Equilibrium HCl etching of silicon: a wrong estimate and its repair

The attempt on this page is WRONG. It applies the power laws of equilibrium etching to the feed pressure of HCl, although most of that HCl is consumed.

Model and conventions

A silicon-coated chamber is cleaned at 1100 °C and a total pressure P = 1 bar, with HCl in H₂ at a feed mole fraction y = 0.6. We want the yield Y, the number of Si atoms removed per HCl molecule fed.

Solid silicon is in excess. The gas is ideal, consists of HCl, H₂, SiCl₂, SiHCl₃ and SiCl₄, and leaves in equilibrium with the solid. Their partial pressures, in that order, are x, h, p₂, p₃ and p₄, each divided by the standard pressure of 1 bar, as is P. The law of mass action gives

Si(s) + 2 HCl ⇌ SiCl₂ + H₂:   p₂ = K_d x²/h   (1)
Si(s) + 3 HCl ⇌ SiHCl₃ + H₂:   p₃ = K₃ x³/h   (2)
Si(s) + 4 HCl ⇌ SiCl₄ + 2 H₂:   p₄ = K₄ x⁴/h²   (3)

We assume the round constants K_d = 2, K₃ = 20 and K₄ = 100 at this temperature, so all numerical results belong to the model.

The silicon dissolved in the gas is S = p₂ + p₃ + p₄. At fixed h it varies as x², x³ or x⁴ as SiCl₂, SiHCl₃ or SiCl₄ dominates. Equating the pressures in pairs gives the crossovers:

p₂ = p₃ at x₂₃ = K_d/K₃, independent of h
p₂ = p₄ at x₂₄ = √(K_d h/K₄)
p₃ = p₄ at x₃₄ = K₃h/K₄

SiHCl₃ is the largest of the three for x₂₃ < x < x₃₄, a window that exists if h > K_d K₄/K₃².

The wrong attempt

Line A. Take the pressures from the feed: x = yP = 0.600 and h = (1 − y)P = 0.400.

Line B. Equations (1) to (3) give p₂ = 1.80, p₃ = 10.8 and p₄ = 81, so S = 93.6.

Line C. Since x exceeds all three crossovers, SiCl₄ dominates. The order in the chlorine supply at fixed h is (2p₂ + 3p₃ + 4p₄)/S = 3.85.

Line D. The yield is Y = S/(yP) = 156. (Wrong.)

The symptom

Each silicon atom leaves with at least two chlorine atoms, so Y cannot exceed 1/2. Line D breaks this bound. The products of line B contain 600 times the chlorine supplied, and their pressures add up to more than the total pressure.

The faulty line

Line A is at fault. Equations (1) to (3) and the crossovers contain the pressures left after reaction. These approach the feed values when S ≪ h and HCl still carries most of the chlorine, that is, when

ε = (2p₂ + 3p₃ + 4p₄)/x ≪ 1.

Line B gives ε = 600, which contradicts the premise of line A.

The mended derivation

Treat x and h as unknowns. The chlorine content of the gas, expressed as a pressure, is

C = x + 2p₂ + 3p₃ + 4p₄.

Reaction (1) conserves the number of gas molecules, while (2) and (3) each remove one. The equilibrium gas therefore came from an amount of feed proportional to P + p₃ + p₄, of which the fraction y was HCl. The chlorine balance and the total pressure require

C = y(P + p₃ + p₄)   (4)
x + h + S = P   (5)

Put u = x²/h, so that p₂ = K_d u, p₃ = K₃ux and p₄ = K₄u². Equation (4) is then linear in x:

x(u) = [yP − 2K_d u − (4 − y)K₄u²] / [1 + (3 − y)K₃u].

Equation (5) becomes

x(u)(1 + K₃u) + x(u)²/u + K_d u + K₄u² = P.

The left side diverges as u → 0 and lies below P where x(u) reaches zero, so a root lies between. It is u = 0.0249, giving

x = 0.131, h = 0.691
p₂ = 0.0499, p₃ = 0.0655, p₄ = 0.0622
S = 0.178, C = 0.677

Every chlorine atom entered as one HCl molecule, so

Y = S/C = 0.263.

This respects the bound. The fraction of the HCl consumed is 1 − x/C = 80.6 %.

At this h the crossovers are x₂₃ = 0.100, x₂₄ = 0.118 and x₃₄ = 0.138. The remaining HCl pressure lies inside the SiHCl₃ window. SiHCl₃ is the largest silicon species, although it holds less than half of S.

The order in the chlorine content follows by differentiating S and C with respect to x at fixed h. With sums over n = 2, 3, 4,

m = ∂ln S/∂ln C = (Σ n pₙ/S) · C/(x + Σ n² pₙ).   (6)

If HCl carries most of the chlorine, the second factor tends to 1, and m tends to 2, 3 or 4 according to the dominant species. If one silicon species dominates both S and C, the factors tend to n and 1/n, so m tends to 1: removal is then proportional to the chlorine supplied.

Size of the error

Remaining HCl pressure: wrong 0.600 bar, mended 0.131 bar
Largest silicon species: wrong SiCl₄, mended SiHCl₃
Order m: wrong 3.85, mended 1.08
Yield Y: wrong 156, mended 0.263

The attempt overestimates the yield by a factor of 594. Removing one mole of silicon takes 3.81 mol of HCl, and a dose planned from line D would remove 0.17 % of the deposit.

For a dilute feed with y = 0.005 at the same temperature and pressure, line A gives ε = 0.022, and its yield exceeds that from (4) and (5) by 4.4 %.

The feed mole fraction y is varied in the plot, which compares the yield of line D with that from (4) and (5) at 1100 °C and P = 1 bar. The two curves merge for dilute feeds, where little of the HCl is consumed. As y grows, the mended yield levels off below the bound of 1/2, while the wrong one crosses it and is too large by a factor of 594 at y = 0.6.

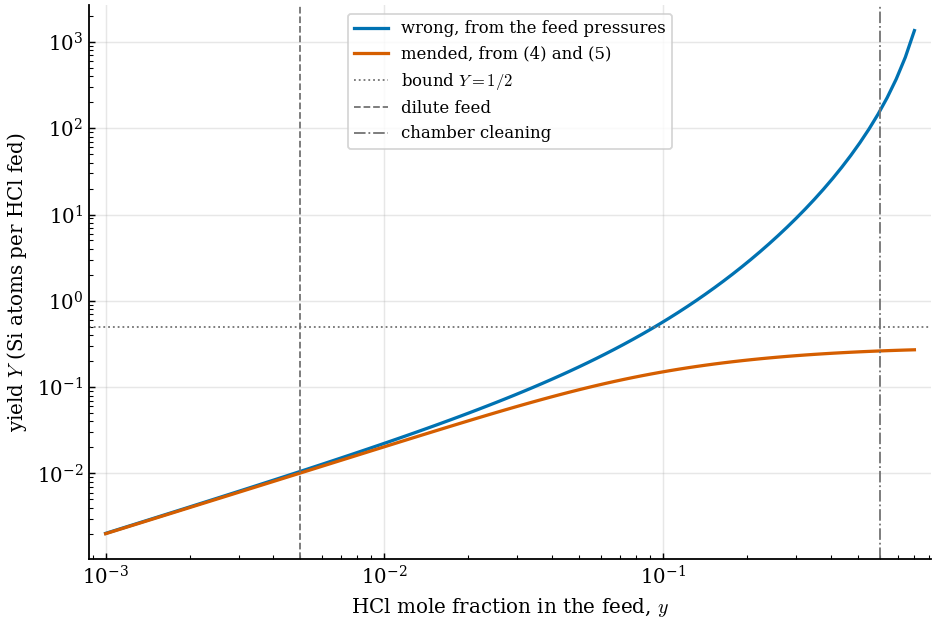

